\section*{Critical oxygen separation for an empty peroxide level}

Two oxygen atoms a distance $d$ apart in a model of amorphous In--Ga--Zn--O (IGZO) each contribute one $2p$ orbital along the pair axis $z$. The orbitals $\phi_1$ (at $z=-d/2$) and $\phi_2$ (at $z=+d/2$) both have their positive lobe towards $+z$. They are orthonormal (overlap neglected), have the same energy $E_p$, and couple through
\begin{equation}
\langle\phi_1|H|\phi_2\rangle = V(d)=\frac{\eta\hbar^2}{m d^2}>0 ,
\label{eq:V}
\end{equation}
with $m$ the free-electron mass. The antibonding state $\sigma^*$ is the combination that the coupling raises above $E_p$.

The conduction edge $E_c>E_p$ is fixed, and coupling of the pair to the bands is left out. Electrons are non-interacting and at zero temperature, with the Fermi level in $E_p<E_F\le E_c$. The question is at which $d$ the $\sigma^*$ level crosses $E_c$.

\subsection*{Wrong attempt}

\textbf{This derivation contains an error, and its answer is wrong.} The antibonding state is taken to be the combination with the minus sign, as for two $s$ orbitals:
\begin{equation}
\psi_{\sigma^*}=\frac{\phi_1-\phi_2}{\sqrt2},\qquad E_{\sigma^*}=E_p-V(d).
\label{eq:wrong}
\end{equation}
Setting $E_{\sigma^*}=E_c$ gives
\begin{equation}
d^2=-\frac{\eta\hbar^2}{m(E_c-E_p)}<0 .
\end{equation}
The attempt concludes that no critical separation exists and that $\sigma^*$ is filled at every $d$.

\subsection*{Symptom}

The level called antibonding lies below $E_p$, against its definition. The two eigenvalues must add up to $2E_p$, so the state left over as ``bonding'' would lie at $E_p+V$, above the ``antibonding'' one.

\subsection*{Faulty line}

The fault is the label in \eqref{eq:wrong}. The energy $E_p-V$ does belong to $\phi_1-\phi_2$, but that state is bonding. At the midplane $z=0$ the facing lobes have opposite signs, $\phi_2=-\phi_1$. The difference therefore adds them up between the atoms, while the sum has a node there.

\subsection*{Mended derivation}

Acting on the sum, the Hamiltonian gives
\begin{equation}
\begin{pmatrix}E_p&V\\V&E_p\end{pmatrix}\begin{pmatrix}1\\1\end{pmatrix}
=(E_p+V)\begin{pmatrix}1\\1\end{pmatrix},
\end{equation}
so $E_{\sigma^*}=E_p+V(d)$. Setting this equal to $E_c$ and using \eqref{eq:V},
\begin{equation}
\frac{\eta\hbar^2}{m d_c^2}=E_c-E_p
\quad\Rightarrow\quad
d_c=\hbar\sqrt{\frac{\eta}{m(E_c-E_p)}} .
\label{eq:dc}
\end{equation}
Since $V$ falls as $d$ grows, pairs with $d<d_c$ have $\sigma^*$ above $E_c$, where it is empty. Pairs with $d>d_c$ have it below $E_c$; it then lies in the gap as long as $E_p+V(d)$ exceeds the valence edge, and $E_F$ decides its filling.

\subsection*{Size of the error}

Take $d=1.5$~\AA{} with the assumed parameters $\eta=2.2$ and $E_c-E_p=4$~eV. The results below are those of this model.
\begin{itemize}
\item The coupling is $V=7.45$~eV, and \eqref{eq:dc} gives $d_c=2.05$~\AA. The pair is shorter than $d_c$.
\item Correct: $\sigma^*$ lies 3.45~eV above $E_c$ and is empty.
\item Wrong attempt: $\sigma^*$ lies 11.5~eV below $E_c$ and holds two electrons.
\end{itemize}
The slip misplaces the level by twice the coupling, 14.9~eV, and miscounts its filling by two electrons per pair.

The energy relative to $E_p$ is plotted against the separation $d$ for both combinations, with $\eta=2.2$ and $E_c-E_p=4$~eV held fixed. The sum, which is $\sigma^*$, falls as $d$ grows and crosses $E_c$ at $d_c=2.05$~\AA. The difference, which the wrong attempt took for $\sigma^*$, stays below $E_p$ and never meets $E_c$.

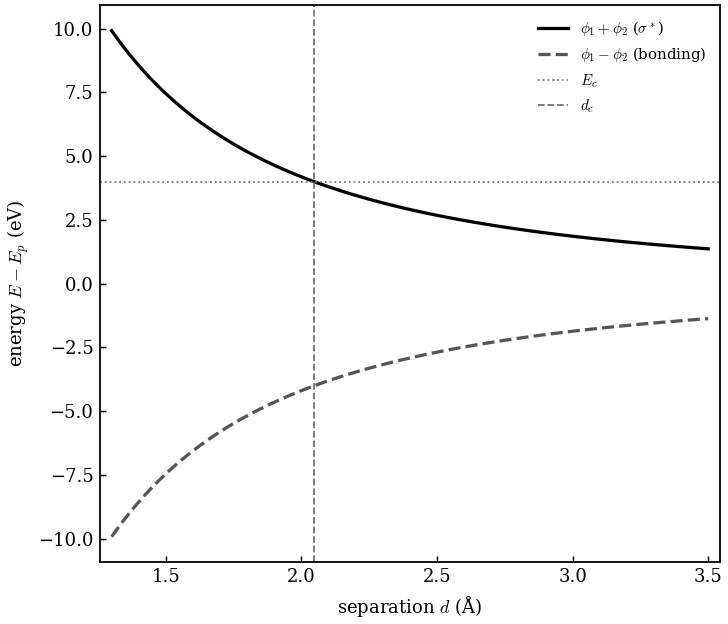

